\section*{The generalised f-sum rule for the inverse dielectric matrix}

\subsection*{1. Premises and conventions}

Consider $N$ electrons of mass $m$ and charge $-e$ in a box of volume $V$ with periodic boundary conditions. The box holds a whole number of crystal cells, and a uniform background makes it neutral. The Hamiltonian is
\begin{equation}
H=\sum_j\frac{\mathbf p_j^2}{2m}+\sum_j U(\mathbf r_j)+\frac12\sum_{i\neq j}w(\mathbf r_i-\mathbf r_j).
\label{ham}
\end{equation}
The potential $U$ is real, local, independent of spin and periodic in the lattice, and $w$ is the Coulomb interaction. The ground state $|0\rangle$ is nondegenerate. Excited states $|n\rangle$ lie at energies $E_n>0$ above it.

Let $\mathbf G,\mathbf G'$ be reciprocal lattice vectors, and let $\mathbf q$ be a wavevector of the box that is not itself a reciprocal lattice vector. Write $\mathbf K=\mathbf q+\mathbf G$ and $\mathbf K'=\mathbf q+\mathbf G'$, and define
\begin{equation}
n_{\mathbf K}=\sum_j e^{-i\mathbf K\cdot\mathbf r_j},\qquad
\rho(\mathbf G)=\frac1V\langle0|n_{\mathbf G}|0\rangle,\qquad
v(\mathbf K)=\frac{e^2}{\varepsilon_0K^2}.
\end{equation}
Thus $\rho(0)=N/V$ is the mean density, and $\omega_p^2=\rho(0)e^2/(\varepsilon_0m)$ defines the plasma frequency.

Perturbations vary as $e^{-i\omega t}$. A potential energy with Fourier coefficient $\phi(\mathbf K')$ adds $\phi(\mathbf K')\,n^\dagger_{\mathbf K'}$ to $H$ and induces the density coefficient $\chi_{\mathbf G\mathbf G'}\phi(\mathbf K')$. Adding the Coulomb potential of the induced density to the applied potential gives
\begin{equation}
\varepsilon^{-1}_{\mathbf G\mathbf G'}(\mathbf q,\omega)=\delta_{\mathbf G\mathbf G'}+v(\mathbf K)\,\chi_{\mathbf G\mathbf G'}(\mathbf q,\omega).
\label{epsinv}
\end{equation}
The goal is the first frequency moment of this matrix.

\subsection*{2. The double commutator}

\paragraph{Predict.} Which of the three terms of $H$ survive in $[H,n^\dagger_{\mathbf K'}]$?

\paragraph{Answer.} The kinetic term alone survives. Both $U$ and $w$ are functions of position, as is $n^\dagger_{\mathbf K'}$, so they commute with it. This is where locality of the potential enters. For one electron and any smooth function $f$,
\begin{equation}
\left[\frac{\mathbf p^2}{2m},f\right]=-\frac{\hbar^2}{2m}\left(\nabla^2f+2\,\nabla f\cdot\nabla\right).
\end{equation}
With $f=e^{i\mathbf K'\cdot\mathbf r}$ and a sum over electrons,
\begin{equation}
[H,n^\dagger_{\mathbf K'}]=\sum_j\left(\frac{\hbar^2K'^2}{2m}e^{i\mathbf K'\cdot\mathbf r_j}-\frac{i\hbar^2}{m}e^{i\mathbf K'\cdot\mathbf r_j}\,\mathbf K'\cdot\nabla_j\right).
\end{equation}

\paragraph{Predict.} Now commute $n_{\mathbf K}$ with this result. Will any gradient remain?

\paragraph{Answer.} None remains. The first term in the bracket commutes with $n_{\mathbf K}$. In the second, the gradient of electron $j$ fails to commute with the $j$th term of $n_{\mathbf K}$ alone, and there
\begin{equation}
[e^{-i\mathbf K\cdot\mathbf r},\nabla]=-\nabla e^{-i\mathbf K\cdot\mathbf r}=i\mathbf K\,e^{-i\mathbf K\cdot\mathbf r}.
\end{equation}
The factors $-i$ and $i$ multiply to $1$, and $\mathbf K-\mathbf K'=\mathbf G-\mathbf G'$. Hence
\begin{equation}
[n_{\mathbf K},[H,n^\dagger_{\mathbf K'}]]=\frac{\hbar^2}{m}\,\mathbf K\cdot\mathbf K'\,n_{\mathbf G-\mathbf G'}.
\label{dc}
\end{equation}
Its ground-state expectation value is $V\hbar^2\,\mathbf K\cdot\mathbf K'\,\rho(\mathbf G-\mathbf G')/m$. The off-diagonal elements therefore measure how far the density departs from uniformity.

\subsection*{3. The response as a sum over excitations}

First-order time-dependent perturbation theory gives, with $z=\omega+i0^+$,
\begin{equation}
\chi_{\mathbf G\mathbf G'}(z)=\frac1V\sum_n\left[\frac{\langle0|n_{\mathbf K}|n\rangle\langle n|n^\dagger_{\mathbf K'}|0\rangle}{\hbar z-E_n}-\frac{\langle0|n^\dagger_{\mathbf K'}|n\rangle\langle n|n_{\mathbf K}|0\rangle}{\hbar z+E_n}\right].
\label{kubo}
\end{equation}

\paragraph{Predict.} How are the two numerators related?

\paragraph{Answer.} They are equal. In the basis of positions and spin projections $H$ is real, so its eigenfunctions can be chosen real. An operator $O$ that multiplies by a function of position then obeys $\langle0|O|n\rangle=\langle n|O|0\rangle$. Applying this to both factors turns the second numerator into the first.

Since $1/(\hbar z-E_n)-1/(\hbar z+E_n)=2E_n/(\hbar^2z^2-E_n^2)$, define
\begin{equation}
C_{n\mathbf G}=\sqrt{\frac{2E_n}{V}}\,\langle n|n^\dagger_{\mathbf q+\mathbf G}|0\rangle .
\end{equation}
With $E$ the diagonal matrix of the $E_n$, the response becomes
\begin{equation}
\chi(z)=C^\dagger\,\frac{1}{\hbar^2z^2-E^2}\,C .
\label{res}
\end{equation}

Next find $C^\dagger C$. Expanding the double commutator and inserting a complete set of states gives
\begin{equation}
\langle0|[n_{\mathbf K},[H,n^\dagger_{\mathbf K'}]]|0\rangle=\sum_nE_n\left(\langle0|n_{\mathbf K}|n\rangle\langle n|n^\dagger_{\mathbf K'}|0\rangle+\langle0|n^\dagger_{\mathbf K'}|n\rangle\langle n|n_{\mathbf K}|0\rangle\right).
\end{equation}
The two products are equal, as just shown, so the right side is $V(C^\dagger C)_{\mathbf G\mathbf G'}$. Equation (\ref{dc}) then yields
\begin{equation}
(C^\dagger C)_{\mathbf G\mathbf G'}=\frac{\hbar^2}{m}\,\mathbf K\cdot\mathbf K'\,\rho(\mathbf G-\mathbf G').
\label{cc}
\end{equation}

\subsection*{4. The frequency integral}

Let $\chi''=(\chi-\chi^\dagger)/(2i)$ be the dissipative part, where the dagger acts on the matrix in $\mathbf G,\mathbf G'$. For $\omega>0$, equation (\ref{res}) gives
\begin{equation}
\chi''(\omega)=-\pi\,C^\dagger\,\delta(\hbar^2\omega^2-E^2)\,C .
\end{equation}

\paragraph{Predict.} Multiply by $\omega$ and integrate over positive frequencies. Does the outcome depend on the excitation energies other than through $C$?

\paragraph{Answer.} It does not. With $y=\hbar^2\omega^2$ one has $\omega\,d\omega=dy/(2\hbar^2)$, so each delta function contributes $1/(2\hbar^2)$:
\begin{equation}
\int_0^\infty\omega\,\chi''(\omega)\,d\omega=-\frac{\pi}{2\hbar^2}\,C^\dagger C .
\label{mom}
\end{equation}

When may $\chi''$ be replaced by the elementwise imaginary part? It suffices that the crystal is symmetric under inversion about the origin. The real eigenfunctions can then also be given definite parity. Inversion exchanges $n_{\mathbf K}$ and $n^\dagger_{\mathbf K}$, so
\begin{equation}
\langle n|n^\dagger_{\mathbf K}|0\rangle=\pm\langle n|n_{\mathbf K}|0\rangle=\pm\langle n|n^\dagger_{\mathbf K}|0\rangle^* ,
\end{equation}
with a sign that depends on $n$ but not on $\mathbf K$. For given $n$ the elements $C_{n\mathbf G}$ are thus all real or all imaginary. The products $C^*_{n\mathbf G}C_{n\mathbf G'}$ are real, and $\chi''_{\mathbf G\mathbf G'}=\mathrm{Im}\,\chi_{\mathbf G\mathbf G'}$.

Multiply equation (\ref{mom}) by $v(\mathbf K)$, insert equation (\ref{cc}) and use the definition of $\omega_p$. The result is Johnson's sum rule:
\begin{equation}
\int_0^\infty\omega\,\mathrm{Im}\,\varepsilon^{-1}_{\mathbf G\mathbf G'}(\mathbf q,\omega)\,d\omega=-\frac{\pi}{2}\,\omega_p^2\,\frac{(\mathbf q+\mathbf G)\cdot(\mathbf q+\mathbf G')}{|\mathbf q+\mathbf G|^2}\,\frac{\rho(\mathbf G-\mathbf G')}{\rho(0)} .
\label{johnson}
\end{equation}
Without inversion symmetry the same right side holds with $v(\mathbf K)\chi''_{\mathbf G\mathbf G'}$ in place of $\mathrm{Im}\,\varepsilon^{-1}_{\mathbf G\mathbf G'}$. For $\mathbf G=\mathbf G'$ the last two fractions equal 1, and the f-sum rule $-\pi\omega_p^2/2$ is recovered.

\subsection*{5. The random phase approximation keeps the moment}

Let $\chi_0$ be the response of noninteracting electrons in a real, local, periodic effective potential. Their ground state is nondegenerate and has the density $\rho$. Sections 2 to 4 apply with $w=0$, so
\begin{equation}
\chi_0(z)=C_0^\dagger\,\frac{1}{\hbar^2z^2-E_0^2}\,C_0,\qquad
(C_0^\dagger C_0)_{\mathbf G\mathbf G'}=\frac{\hbar^2}{m}\,\mathbf K\cdot\mathbf K'\,\rho(\mathbf G-\mathbf G').
\end{equation}
Keep a finite set of reciprocal vectors, and let $v$ be the diagonal matrix of the $v(\mathbf K)$. The random phase approximation (RPA) is the solution of
\begin{equation}
\chi=\chi_0+\chi_0\,v\,\chi .
\label{dyson}
\end{equation}

\paragraph{Predict.} The interaction moves the poles. Will it change the first moment?

\paragraph{Answer.} To find out, put the solution into the form of equation (\ref{res}). Define
\begin{equation}
Q=E_0^2+C_0\,v\,C_0^\dagger .
\end{equation}
The resolvent identity reads
\begin{equation}
\frac1{\hbar^2z^2-Q}=\frac1{\hbar^2z^2-E_0^2}+\frac1{\hbar^2z^2-E_0^2}\,C_0vC_0^\dagger\,\frac1{\hbar^2z^2-Q}.
\end{equation}
Placing $C_0^\dagger$ on the left and $C_0$ on the right reproduces equation (\ref{dyson}), with
\begin{equation}
\chi(z)=C_0^\dagger\,\frac1{\hbar^2z^2-Q}\,C_0 .
\label{rpa}
\end{equation}

The columns of $C_0$ have finite norm, because the diagonal of $C_0^\dagger C_0$ is finite. Hence $C_0vC_0^\dagger$ is a bounded Hermitian operator of finite rank. It is also non-negative, since every $v(\mathbf K)$ is positive. In the finite box $E_0^2$ has a discrete spectrum that grows without bound, and adding a bounded Hermitian operator preserves this property. Therefore $Q$ has a complete set of orthonormal eigenvectors with positive eigenvalues $\Omega_s^2$, and the RPA poles are real.

The integral of Section 4 now runs over the eigenvectors of $Q$. Each contributes the weight $1/(2\hbar^2)$, whatever its $\Omega_s$, and completeness turns their sum into $C_0^\dagger C_0$:
\begin{equation}
\int_0^\infty\omega\,\chi''\,d\omega=-\frac{\pi}{2\hbar^2}\,C_0^\dagger C_0=\int_0^\infty\omega\,\chi_0''\,d\omega .
\end{equation}
So $\chi_0$ and the RPA $\chi$ share the same first moment. With inversion symmetry, a phase factor for each excited state makes $C_0$ real. Then $Q$ is real, and $\chi''$ is again the elementwise imaginary part.

Equation (\ref{rpa}) also gives the moment without a frequency integral. At $z=iu$ with $u\to\infty$ it becomes $\chi\to-C_0^\dagger C_0/(\hbar^2u^2)$, so
\begin{equation}
\int_0^\infty\omega\,\mathrm{Im}\,\varepsilon^{-1}_{\mathbf G\mathbf G'}\,d\omega=\frac{\pi}{2}\lim_{u\to\infty}u^2\left[\varepsilon^{-1}_{\mathbf G\mathbf G'}(iu)-\delta_{\mathbf G\mathbf G'}\right].
\label{tail}
\end{equation}

\subsection*{6. Numerical illustration: cosine-modulated jellium}

Take a closed model: two electrons of opposite spin over a uniform neutralising background. The total effective potential, including the Hartree part, is $U_0\cos(G_0x)$ with $G_0=2\pi/d$. The assumed parameters are $U_0=$ 3 eV, a period $d=$ 0.5 nm, a box length of 4 periods and a cross-section of 0.1 nm$^2$. They give a mean density of 10 nm$^{-3}$ and $\hbar\omega_p=$ 3.71 eV.

Both electrons occupy the lowest orbital $\sum_gc_ge^{igG_0x}$, with real $c_g$, $\sum_gc_g^2=1$ and $g=-3,\dots,3$. In units of $E_G=\hbar^2G_0^2/(2m)$, its Hamiltonian matrix has the diagonal $g^2$ and the neighbouring elements $U_0/(2E_G)$. Diagonalisation gives the density ratio
\begin{equation}
r=\frac{\rho(G_0)}{\rho(0)}=\sum_gc_gc_{g+1}.
\end{equation}
Here $r=$ −0.417. It is negative because the potential is highest at $x=0$.

Let $\mathbf q$ point along $x$ with $q=\kappa G_0$, where $\kappa=$ 0.250 is the smallest step that the box allows. Keep $G=0$ and $G=G_0$ in the RPA matrix. The excited orbitals have wavevectors $(\kappa+g)G_0$ with $g=-3,\dots,4$. Let $D$ be their Hamiltonian matrix minus the ground-orbital energy, in units of $E_G$. The two columns of $B$ hold the coefficients $c_g$ and $c_{g-1}$. With $\zeta=\hbar z/E_G$,
\begin{equation}
v\chi_0=W\,B^{T}\frac{D}{\zeta^2-D^2}\,B,\qquad
W_{GG}=\left(\frac{\hbar\omega_p}{E_G}\right)^2\frac{G_0^2}{(q+G)^2},\qquad
\varepsilon^{-1}=(1-v\chi_0)^{-1}.
\end{equation}

\paragraph{Predict.} Which of the two off-diagonal moments is larger in magnitude?

\paragraph{Answer.} The one with $G=0$ and $G'=G_0$. Its geometric factor is $(\kappa+1)/\kappa$, while the other element carries the inverse of this. The table lists $\hbar^2\int_0^\infty\omega\,\mathrm{Im}\,\varepsilon^{-1}_{GG'}\,d\omega$ in eV$^2$. The third column is the right side of equation (\ref{johnson}). The fourth comes from the RPA matrix through equation (\ref{tail}), evaluated at an assumed $\hbar u/E_G=$ 10000.

\begin{center}
\begin{tabular}{cccc}
$G$ & $G'$ & sum rule & RPA matrix\\ \hline
$0$ & $0$ & −21.7 & −21.7\\
$0$ & $G_0$ & 45.2 & 45.2\\
$G_0$ & $0$ & 1.81 & 1.81\\
$G_0$ & $G_0$ & −21.7 & −21.7
\end{tabular}
\end{center}

In this model the interaction raises the lowest excitation energy at $q$ from 0.223 eV in $\chi_0$ to 2.46 eV in the RPA. The first moments stay fixed by the density.

The RPA response is compared with the noninteracting $\chi_0$ in the figure, which shows $(\pi/2)\hbar^2u^2\,v\chi_{GG'}(iu)$ against imaginary frequency for one diagonal and one off-diagonal element. The potential $U_0=$ 3 eV, the period $d=$ 0.5 nm, the mean density 10 nm$^{-3}$ and $\kappa=$ 0.250 are held fixed. The interaction separates the two curves of each pair at low $u$, but at large $u$ they merge at the value that the sum rule prescribes.

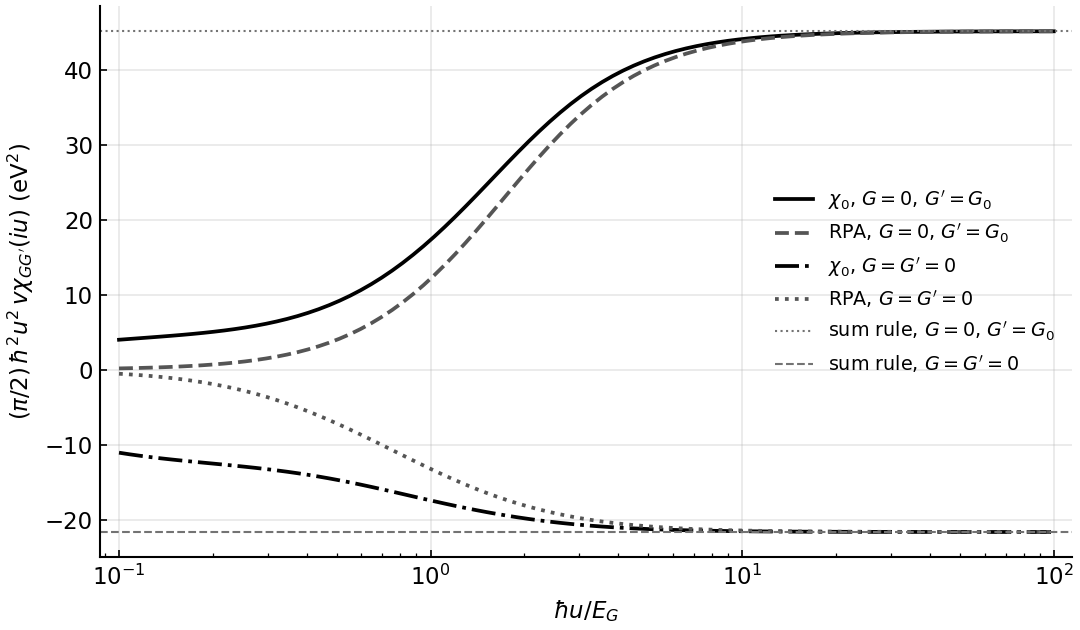

